# Energy fluctuations of an open electron gas: limits and scaling

## The identity

**Student:** In the canonical ensemble the variance of the energy is $kT^2C_V$. Why should opening the system to particles change that?

**Lecturer:** Because a particle that enters brings energy with it. Take a fixed volume $V$, weakly coupled to a reservoir and in equilibrium with it at temperature $T$ and chemical potential $\mu$. Let the Hamiltonian conserve particle number and depend on neither $T$ nor $\mu$. With Boltzmann's constant $k$, $\beta=1/kT$ and $a=\beta\mu$, the grand partition function is a sum over states,

$$\Xi=\sum e^{-\beta E+aN}.$$

Write $U=\langle E\rangle$, $\bar N=\langle N\rangle$, $\delta E=E-U$ and $\delta N=N-\bar N$. Suppose the second moments are finite and $\langle\delta N^2\rangle>0$. Differentiating the averages gives

$$dU=-\langle\delta E^2\rangle\,d\beta+\langle\delta E\,\delta N\rangle\,da,$$

$$d\bar N=-\langle\delta E\,\delta N\rangle\,d\beta+\langle\delta N^2\rangle\,da.$$

Set $d\beta=0$ and divide:

$$\langle\delta E\,\delta N\rangle=u\,\langle\delta N^2\rangle,\qquad u\equiv\left(\frac{\partial U}{\partial\bar N}\right)_{T,V}.\tag{1}$$

**Student:** But a heat capacity needs a fixed particle number, and yours fluctuates.

**Lecturer:** I define $C_V=(\partial U/\partial T)_{\bar N,V}$, at fixed mean number. Setting $d\bar N=0$ requires $da=u\,d\beta$. With $d\beta=-dT/kT^2$, the first differential becomes

$$C_V=\frac{1}{kT^2}\left[\langle\delta E^2\rangle-\frac{\langle\delta E\,\delta N\rangle^2}{\langle\delta N^2\rangle}\right],\tag{2}$$

or, with (1),

$$\langle\delta E^2\rangle=kT^2C_V+u^2\langle\delta N^2\rangle.\tag{3}$$

Call these the thermal term and the number term. By (1), $\delta E-u\,\delta N$ is uncorrelated with $\delta N$, and by (2) its variance is the thermal term. We will follow the thermal share

$$\varphi=\frac{kT^2C_V}{\langle\delta E^2\rangle}.$$

## Dimensional analysis

**Student:** Surely the number term disappears in a large system.

**Lecturer:** Count the parameters. Take noninteracting spin-$\tfrac12$ electrons of mass $m$ with a parabolic band, and put the zero of energy at the band bottom. The five quantities $\hbar$, $m$, $kT$, $V$ and $n=\bar N/V$ contain three dimensions, so they form two independent pure numbers. Choose $\bar N$ and

$$\theta=\frac{kT}{E_F},\qquad E_F=\frac{1}{2}\,\frac{\hbar^2}{m}\,(3\pi^2n)^{2/3}.$$

If the levels are treated as a continuum, $\ln\Xi$ is proportional to $V$ at fixed $\beta$ and $a$. Both terms of (3) then have the form $\bar NE_F^2$ times a function of $\theta$, so $\varphi$ is independent of size.

**Student:** Dimensions won't give you those functions.

**Lecturer:** The Fermi integrals will. Define

$$f_s(a)=\frac1{\Gamma(s)}\int_0^\infty\frac{t^{s-1}\,dt}{e^{t-a}+1},\qquad \frac{df_s}{da}=f_{s-1}.$$

Then $\ln\Xi=Af_{5/2}$, where $A=(2/\lambda^3)V\propto\beta^{-3/2}$ and $\lambda=h/\sqrt{2\pi mkT}$. First derivatives give $\bar N=Af_{3/2}$ and $U=\tfrac32kTAf_{5/2}$, so $a$ is fixed by

$$f_{3/2}(a)=y\equiv\frac{n\lambda^3}{2}=\frac{4}{3\sqrt\pi}\,\theta^{-3/2}.\tag{4}$$

Second derivatives give

$$\langle\delta N^2\rangle=\bar N\frac{f_{1/2}}{f_{3/2}},\qquad\langle\delta E\,\delta N\rangle=\tfrac32\bar NkT,\qquad\langle\delta E^2\rangle=\tfrac{5}{2}kT\,U.\tag{5}$$

Inserting these in (1) and (2),

$$u=\tfrac32kT\frac{f_{3/2}}{f_{1/2}},\qquad\frac{C_V}{\bar Nk}=\frac{3}{4}\left(\frac{5f_{5/2}}{f_{3/2}}-\frac{3f_{3/2}}{f_{1/2}}\right),\qquad\varphi=1-\frac{3f_{3/2}^2}{5f_{1/2}f_{5/2}}.\tag{6}$$

## The degenerate limit

**Student:** For large $a$ I put $f_s=a^s/\Gamma(s+1)$ and get $C_V=0$. Your subtraction has removed everything.

**Lecturer:** The leading terms cancel, so carry the Sommerfeld expansion further:

$$f_s=\frac{a^s}{\Gamma(s+1)}\left[1+\frac{\pi^2s(s-1)}{6a^2}+\frac{7\pi^4s(s-1)(s-2)(s-3)}{360\,a^4}+\dots\right].$$

With $p=\pi^2\theta^2\ll1$ and $\nu=\mu/E_F$, condition (4) reads

$$1=\nu^{3/2}\left[1+\frac{p}{8\nu^2}+\frac{7p^2}{640\,\nu^4}+\dots\right],$$

and solving order by order gives $\nu=1-p/12-p^2/80+\dots$. The energy is then

$$\frac{U}{\bar NE_F}=\frac{3}{5}\nu^{5/2}\left[1+\frac{5p}{8\nu^2}-\frac{7p^2}{384\,\nu^4}+\dots\right]=\frac{3}{5}+\frac p4-\frac{3p^2}{80}+\dots$$

Differentiate $U$ with respect to $T$, and with respect to $\bar N$ using $E_F\propto\bar N^{2/3}$. Together with (5), this yields

$$C_V\simeq\frac{\pi^2}{2}\bar Nk\theta\left(1-\frac{3p}{10}\right),\qquad u\simeq E_F\left(1+\frac p{12}\right),$$

$$\langle\delta N^2\rangle\simeq\frac32\bar N\theta\left(1-\frac p{12}\right),\qquad\langle\delta E^2\rangle\simeq\frac32\bar NE_F^2\,\theta\left(1+\frac{5p}{12}\right),$$

$$\varphi\simeq\frac{\pi^2\theta^2}{3}\left(1-\frac{43\,p}{60}\right).\tag{7}$$

At fixed density the number term scales as $T$ and the thermal term as $T^3$. On cooling, the number term takes over the variance.

**Student:** Your $u$ rises with temperature while $\mu$ falls. Shouldn't both be the energy of an added electron?

**Lecturer:** They hold different things fixed. From $dU=T\,dS+\mu\,d\bar N$, the chemical potential is the derivative at fixed entropy $S$, whereas $u$ is taken at fixed temperature. Hence

$$u-\mu=T\left(\frac{\partial S}{\partial\bar N}\right)_{T,V}\simeq\frac{\pi^2}{6}\theta^2E_F.\tag{8}$$

## The classical limit and the crossover

**Student:** Then in a hot or dilute gas the thermal term must win.

**Lecturer:** Test that for $\theta\gg1$, where $y\ll1$. Expanding the integrand in $z=e^a$ gives $f_s=z-z^2/2^s+\dots$, and (4) inverts to $z=y+y^2/2^{3/2}+\dots$. Therefore

$$\frac{f_{1/2}}{f_{3/2}}\simeq1-\frac{y}{2^{3/2}},\qquad\frac{f_{5/2}}{f_{3/2}}\simeq1+\frac{y}{2^{5/2}}.$$

Equations (5) and (6) become

$$\langle\delta N^2\rangle\simeq\bar N\left(1-\frac y{2^{3/2}}\right),\qquad u\simeq\frac32kT\left(1+\frac y{2^{3/2}}\right),$$

$$C_V\simeq\frac32\bar Nk\left(1-\frac y{2^{7/2}}\right),\qquad\varphi\simeq\frac25\left(1-\frac{3y}{2^{7/2}}\right).\tag{9}$$

The number term still supplies three fifths of the variance in the limit, and the corrections fall as $\theta^{-3/2}$.

**Student:** The share could overshoot somewhere between your two limits.

**Lecturer:** It cannot. The function $f_{5/2}(a)$ is proportional to the convolution of $t^{3/2}$, restricted to $t>0$, with $1/(1+e^{-t})$. Both have concave logarithms, and by Prékopa's theorem so does their convolution. The condition $(\ln f_{5/2})''\le0$ is $f_{3/2}^2\ge f_{1/2}f_{5/2}$, so (6) gives $\varphi\le2/5$ at every $\theta$.

The bound can be seen by solving (4) for $a$ at each $\theta$ and inserting the result in (6). The plot compares this share with the leading terms of (7) and (9), each drawn up to the point where they meet. The share follows $\pi^2\theta^2/3$ in the degenerate gas, passes half its limiting value at the marked line, and approaches $2/5$ from below without overshoot.

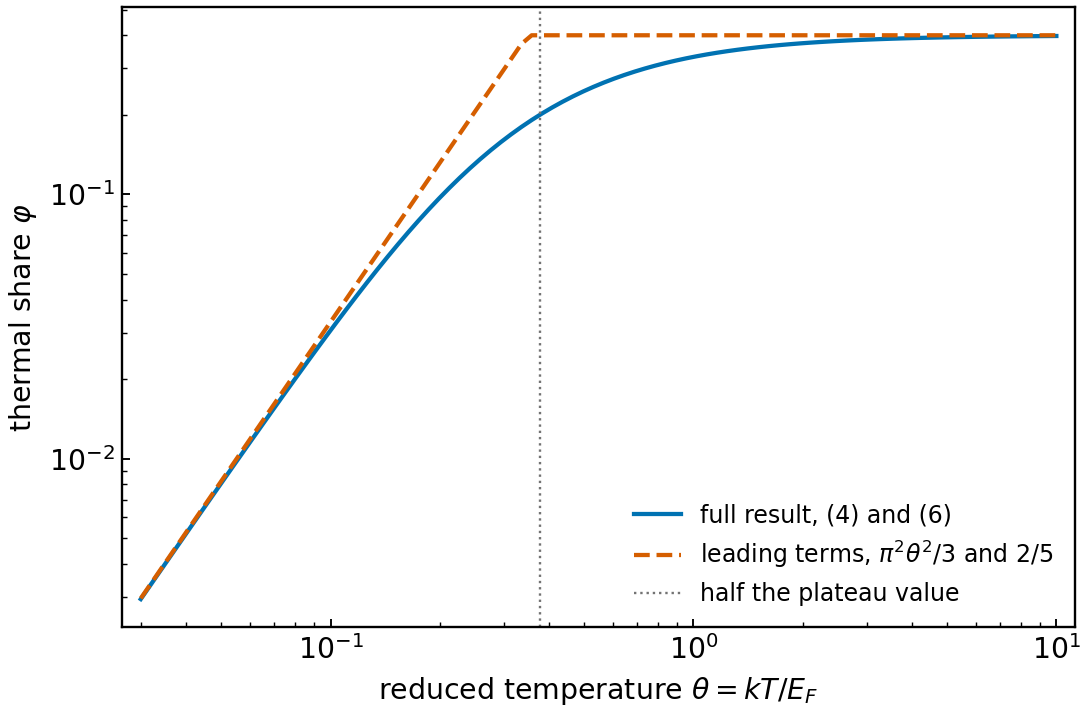

**Student:** If the two terms never become equal, what do you call the crossover?

**Lecturer:** The change from the $\theta^2$ law to the plateau. The leading terms of (7) and (9) meet at $\theta=\sqrt{6/5}/\pi$, which is 0.349. Solving (4) and (6) numerically, $\varphi$ reaches half its plateau value at $\theta=$ 0.377. The same equations give these values:

| $\theta$ | $\langle\delta N^2\rangle/\bar N$ | $u/E_F$ | $C_V/\bar Nk$ | $\varphi$ |
|---|---|---|---|---|
| 0.05 | 0.0748 | 1.00 | 0.245 | 0.00808 |
| 0.2 | 0.288 | 1.04 | 0.840 | 0.0972 |
| 1 | 0.793 | 1.89 | 1.41 | 0.331 |
| 10 | 0.992 | 15.1 | 1.50 | 0.397 |

## Numbers for a metal line

**Student:** Where does a piece of copper wiring sit on that scale?

**Lecturer:** Represent it by a model metal: noninteracting electrons with the free-electron mass and an assumed density of 8 × 10²⁸ m$^{-3}$. The numbers that follow belong to this model. Take a cube of edge 10 nm at 300 K, weakly coupled to a reservoir of heat and particles.

The cube holds $\bar N=$ 80000 electrons, with $E_F=$ 6.77 eV and $\theta=$ 0.00382, so the degenerate expansions apply. The standard deviation of the number is 21.4, and that of the energy is 145 eV. The square root of the thermal term is 1.00 eV, and $\varphi=$ 4.80 × 10⁻⁵.

To reach the half-plateau point, the model would need a temperature of 2.96 × 10⁴ K at this density, or a density of 8.14 × 10²⁵ m$^{-3}$ at this temperature.

**Student:** So if I used the canonical formula on this cube, I would overestimate $C_V$.

**Lecturer:** By the factor $1/\varphi=$ 2.08 × 10⁴. The same factor governs errors in (2): a relative error $\eta$ in $\langle\delta E^2\rangle$, with the other moments unchanged, produces a relative error $\eta/\varphi$ in $C_V$.

## The zero of energy

**Student:** I distrust that large variance. You chose to measure energies from the band bottom, and I could choose otherwise.

**Lecturer:** Your choice is a third parameter. Add a constant $\epsilon_0$ to every single-particle energy and to $\mu$, and hold it fixed in derivatives. The probabilities are unchanged, while $E\to E+\epsilon_0N$ and $u\to u+\epsilon_0$. The combination $\delta E-u\,\delta N$ is invariant, and so is $C_V$. Keeping $u$ and $\mu$ for the band-bottom values, the new variance is

$$\langle\delta E^2\rangle=kT^2C_V\,(1+r^2),\qquad r=\frac{u+\epsilon_0}{w},\qquad w^2=\frac{kT^2C_V}{\langle\delta N^2\rangle}.$$

Thus $\varphi=1/(1+r^2)$. It behaves as $1-r^2$ for $|r|\ll1$ and as $r^{-2}(1-r^{-2})$ for $|r|\gg1$, with the crossover at $|r|=1$. The bound of $2/5$ belongs to the band-bottom convention. The thermal term is the minimum of the variance over all choices of zero.

In the degenerate limit our expansions give

$$w\simeq\frac{\pi kT}{\sqrt3}\left(1-\frac{13\,p}{120}\right),$$

which is 46.9 meV for the cube. The thermal term is the larger one when the zero lies within $w$ of $u$.

**Student:** Then try the vacuum level, and try the chemical potential.

**Lecturer:** Place the model's vacuum level above $\mu$ by the Cu$(1\,0\,0)$ work function, $W=$ 4.73 eV as compiled by Patra (2017). With the zero there, $\epsilon_0=-\mu-W$ and $r=$ −101. The standard deviation of the energy becomes 101 eV, and $\varphi=$ 9.83 × 10⁻⁵.

With the zero at the chemical potential, $\epsilon_0=-\mu$, and (8) gives $r\simeq\pi\theta/(2\sqrt3)$. Then $1-\varphi\simeq\pi^2\theta^2/12$, which is 1.20 × 10⁻⁵. The variance of $E-\mu N$ exceeds $kT^2C_V$ by that fraction.

## Large and small volumes

**Student:** You said size drops out. Then in what sense does a large system have a definite energy?

**Lecturer:** Size drops out of $\varphi$, but it remains in the relative fluctuation. Return to the band-bottom zero. Equation (5) gives $\sqrt{\langle\delta E^2\rangle}/U=\sqrt{5kT/2U}$, whose degenerate and classical forms are

$$5\sqrt{\frac{\theta}{6\bar N}}\left(1-\frac{5p}{24}\right)\qquad\text{and}\qquad\sqrt{\frac5{3\bar N}}\left(1-\frac y{2^{7/2}}\right).$$

Both fall as $\bar N^{-1/2}$. For the cube the value is 4.46 × 10⁻⁴.

**Student:** And when I shrink the cube until the levels are farther apart than $kT$? You assumed a continuum.

**Lecturer:** Replace it by a second model, a ladder of equally spaced, spin-degenerate levels with $\mu$ midway between two of them. Match the continuum density of states at the Fermi energy, $3\bar N/2E_F$, by choosing the spacing $d=4E_F/3\bar N$. Take $d$ and $kT$ small compared with $E_F$, and extend the ladder without end in both directions. The size parameter is now

$$x=\frac{d}{kT}=\frac{4}{3\bar N\theta}.$$

The levels lie at $\mu+kT\,t_j$, where $t_j=(j+\tfrac12)x$ and $j$ runs over the integers. Each spin state is occupied independently, with variance $F(t_j)$, where $F(t)=1/[4\cosh^2(t/2)]$. Since $F$ is even, $E-\mu N$ is uncorrelated with $N$, so $u=\mu$ and

$$\langle\delta N^2\rangle=2\sum_jF(t_j),\qquad kT^2C_V=2(kT)^2\sum_jt_j^2F(t_j).$$

For small $x$, use Poisson summation:

$$\sum_jF(t_j)=\frac1x\sum_{l=-\infty}^{\infty}(-1)^l\hat F\!\left(\frac{2\pi l}{x}\right),\qquad\hat F(q)=\int_{-\infty}^{\infty} F(t)e^{-iqt}\,dt=\frac{\pi q}{\sinh\pi q}.$$

The transform of $t^2F$ is $-\hat F''$. Keeping $l=0,\pm1$,

$$\langle\delta N^2\rangle\simeq\frac2x\left[1-\frac{8\pi^2}{x}e^{-2\pi^2/x}\right],$$

$$kT^2C_V\simeq\frac{2\pi^2(kT)^2}{3x}\left[1+24\left(\frac{\pi^2}{x}-1\right)e^{-2\pi^2/x}\right].$$

The prefactors reproduce the leading degenerate results of the continuum. For large $x$, keep the two levels next to $\mu$:

$$\langle\delta N^2\rangle\simeq4e^{-x/2}\left(1-2e^{-x/2}\right),\qquad kT^2C_V\simeq d^2e^{-x/2}\left(1-2e^{-x/2}\right).$$

Both terms of (3) now freeze out exponentially, and $w$ tends to $d/2$.

**Student:** Where does one regime give way to the other?

**Lecturer:** Define the crossover by equality of the two expansion parameters, $e^{-2\pi^2/x}=e^{-x/2}$. This gives $x=2\pi$, or $\bar N=2/(3\pi\theta)$. Our cube has $x=$ 0.00436, on the continuum side. In the ladder model it would reach the crossover on shrinking to an edge of 0.886 nm at 300 K, or on cooling to 0.208 K at its present size.

**Student:** So which results survive a change of model?

**Lecturer:** Equations (1) to (3) do, with or without interactions, because they rest on grand canonical equilibrium, a number-conserving Hamiltonian independent of $T$ and $\mu$, and finite second moments with $\langle\delta N^2\rangle>0$. Equations (4) to (7), (9) and the estimate in (8) were derived for noninteracting electrons in a parabolic continuum. The size corrections given here were derived for the equally spaced ladder with $\mu$ midway between levels.